# Does nickel hydroxide saturate first at the cathode?

Take the critical hydrogen current for hydroxide-terminated nickel growth as the partial current density $i_H$ at which Ni(OH)$_2$ saturates at the cathode:

$$i_H=\frac{F}{d}\left[D_Hc_H+D_{OH}\sqrt{\frac{K_{sp}}{s}}\right],\qquad s=c_{Ni}-\frac{i_{Ni}d}{2FD_{Ni}} .$$

Here $d$ is the thickness of the stagnant layer, $c_H$ and $c_{Ni}$ are bulk concentrations, and $s$ is the nickel concentration at the cathode. Both partial currents are counted positive when cathodic. If this current is to mark the first appearance of saturation, the product $c_{Ni}c_{OH}^2$ must be largest at the cathode. That is the assumption to examine.

**Premises.** The layer is in steady state, and excess supporting electrolyte suppresses migration. Diffusion coefficients are constant, and concentrations replace activities. There is no buffer and no dissolved nickel hydroxo complex. Water recombination is fast, so H$^+$ is neglected where OH$^-$ is in excess, and OH$^-$ where H$^+$ is in excess. No precipitate has formed yet.

## Step 1: Find where the assumption enters

Let $z=x/d$ run from 0 at the cathode to 1 at the bulk edge. Nickel has no source inside the layer, so its profile is linear:

$$c_{Ni}(z)=s+Gz,\qquad G=c_{Ni}-s .$$

Recombination removes H$^+$ and OH$^-$ in equal amounts. The combination $D_Hc_H(z)-D_{OH}c_{OH}(z)$ therefore has no source and is linear too. Each electron spent on hydrogen evolution consumes one H$^+$ or leaves one OH$^-$, which fixes the slope at $i_Hd/F$ per unit $z$. Define two quantities with the dimension of concentration:

$$w=\frac{i_Hd}{FD_{OH}},\qquad q=\frac{D_Hc_H}{D_{OH}} .$$

For $w>q$, the hydroxide zone next to the cathode has

$$c_{OH}(z)=w-q-wz,\qquad 0\le z\le\frac{w-q}{w}.$$

Setting $s\,(w-q)^2=K_{sp}$ at $z=0$ gives the cathode criterion

$$w_0=q+\sqrt{K_{sp}/s},$$

which is the formula at the top. The assumption enters with the choice $z=0$.

> **Predict:** Moving away from the cathode, hydroxide falls but nickel rises. Which change wins when $s$ is small?

## Step 2: Locate the largest product

Write $P(z)=(s+Gz)(w-q-wz)^2$. Its slope at the cathode is

$$P'(0)=(w-q)\left[G(w-q)-2ws\right].$$

The sign depends on one ratio:

$$u=\frac{G(w-q)}{ws}.$$

For $u\le2$ the product is largest at the cathode. For $u>2$ the rise of nickel wins, and the peak lies inside the solution at

$$z^*=\frac{G(w-q)-2ws}{3Gw}.$$

> **Predict:** At the current $w_0$ the cathode is just saturated. If $u>2$ there, is the solution at $z^*$ below or above saturation?

It is above. Inserting $z^*$ gives

$$P_{max}=\frac{4\,(wc_{Ni}-Gq)^3}{27\,G^2w},\qquad \frac{P_{max}}{P(0)}=\frac{4(1+u)^3}{27u^2}.$$

The ratio equals 1 at $u=2$ and exceeds 1 for larger $u$. With $u_0=u(w_0)$, the supersaturation at the peak is

$$S_0=\frac{4(1+u_0)^3}{27u_0^2}.$$

## Step 3: Derive the first correction

Drop the assumption and ask for the current at which saturation first appears anywhere. For $u_0>2$ the condition is $\ln(P_{max}/K_{sp})=0$.

> **Predict:** The logarithm equals $\ln S_0$ at $w_0$. What else is needed to estimate its zero?

Its slope with respect to $w$ is needed, at fixed nickel current:

$$A=\frac{3c_{Ni}}{w_0c_{Ni}-Gq}-\frac1{w_0}.$$

Since $0<w_0c_{Ni}-Gq\le w_0c_{Ni}$, the slope is positive. To first order in $w-w_0$, the zero is displaced by $-\ln S_0/A$, so

$$\boxed{\;\delta i_H=-\frac{FD_{OH}}{d}\,\frac{\ln S_0}{A}\;}\qquad(u_0>2).$$

For $u_0\le2$ the correction is zero. Just above the threshold, $\ln S_0\approx(u_0-2)^2/12$, so the correction starts quadratically.

The onset without this linearisation is the root $w>q$ of

$$4\,(wc_{Ni}-Gq)^3=27\,G^2wK_{sp}.$$

This root lies in the range $u>2$: at the smaller current where $u=2$, the peak is at the cathode and still below saturation.

> **Predict:** Does the first correction go too far or not far enough?

The second derivative of the logarithm is

$$-\frac{3c_{Ni}^2}{(wc_{Ni}-Gq)^2}+\frac1{w^2}<0 .$$

The curve is concave and lies below its tangent. The tangent therefore reaches zero at too small a current, and the first correction goes too far. The true onset lies between the corrected and uncorrected values.

## Step 4: Put in a dilute bath near depletion

Take a model bath with $c_{Ni}=$ 1 mol/m³, $c_H=$ 0.01 mol/m³ and $d=$ 0.01 cm. The assumed parameters are $D_H=$ 9 × 10⁻⁹ m²/s, $D_{OH}=$ 5 × 10⁻⁹ m²/s and $K_{sp}=$ 5 × 10⁻⁷ mol³/m⁹. Let $f$ be the nickel current divided by its diffusion limit $2FD_{Ni}c_{Ni}/d$. Then $s=(1-f)c_{Ni}$ and $G=fc_{Ni}$.

> **Predict:** Must nickel be almost completely depleted before the peak leaves the cathode?

In this model, $u_0=2$ when the surface retains 6.33 % of the bulk nickel concentration. Closer to depletion, the peak at $w_0$ lies in the solution. The currents below are in A/m².

| $f$ | $S_0$ | Cathode criterion | With first correction | Onset from the cubic |
|---|---|---|---|---|
| 0.95 | 1.04 | 0.1021 | 0.1018 | 0.1018 |
| 0.98 | 2.07 | 0.1110 | 0.1042 | 0.1050 |
| 0.995 | 11.0 | 0.1351 | 0.09089 | 0.1066 |

At $f=$ 0.98 the first correction lowers the critical current by 6.11 %, while the cubic lowers it by 5.34 %. At that onset the saturated plane lies at $z^*=$ 0.0442, away from the metal. At $f=$ 0.995 the two reductions are 32.7 % and 21.1 %, so there the cubic should replace the first correction.

How do the three critical currents separate as nickel approaches depletion? They are plotted against $f$ with the bath held at $c_{Ni}=$ 1 mol/m³, $c_H=$ 0.01 mol/m³ and $d=$ 0.01 cm, and with the assumed $D_H$, $D_{OH}$ and $K_{sp}$ unchanged. The cathode criterion climbs ever more steeply while the onset from the cubic rises only gently, and the first correction follows the cubic at first but then turns down and falls well below it.

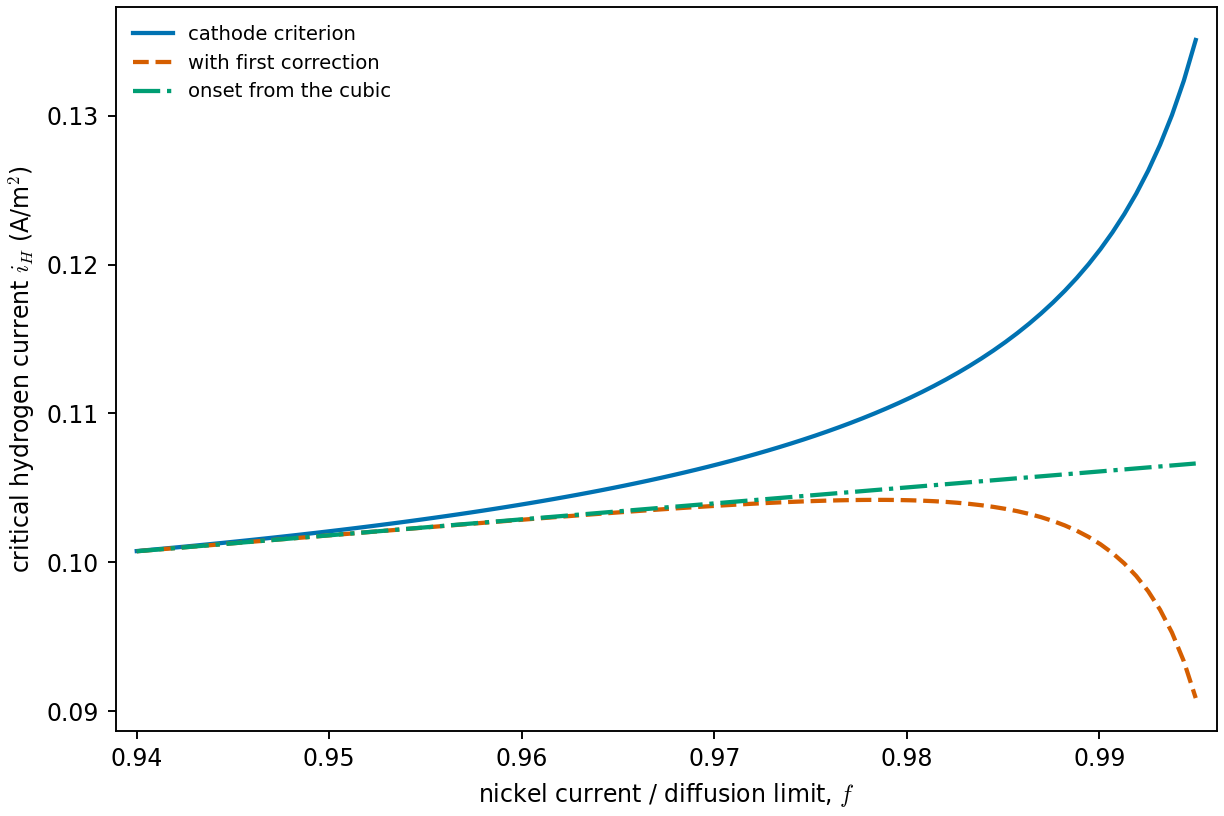

> **Predict:** What happens to the two criteria as $s\to0$?

The cathode criterion diverges as $s^{-1/2}$. The onset in solution stays finite, because the cubic becomes

$$4c_{Ni}(w-q)^3=27wK_{sp}.$$

For the model bath its root corresponds to 0.107 A/m². Near nickel depletion, a high critical current from the cathode formula therefore does not mean that the whole layer is free of supersaturation. Between the two criteria the cathode is unsaturated, while part of the solution in front of it is supersaturated.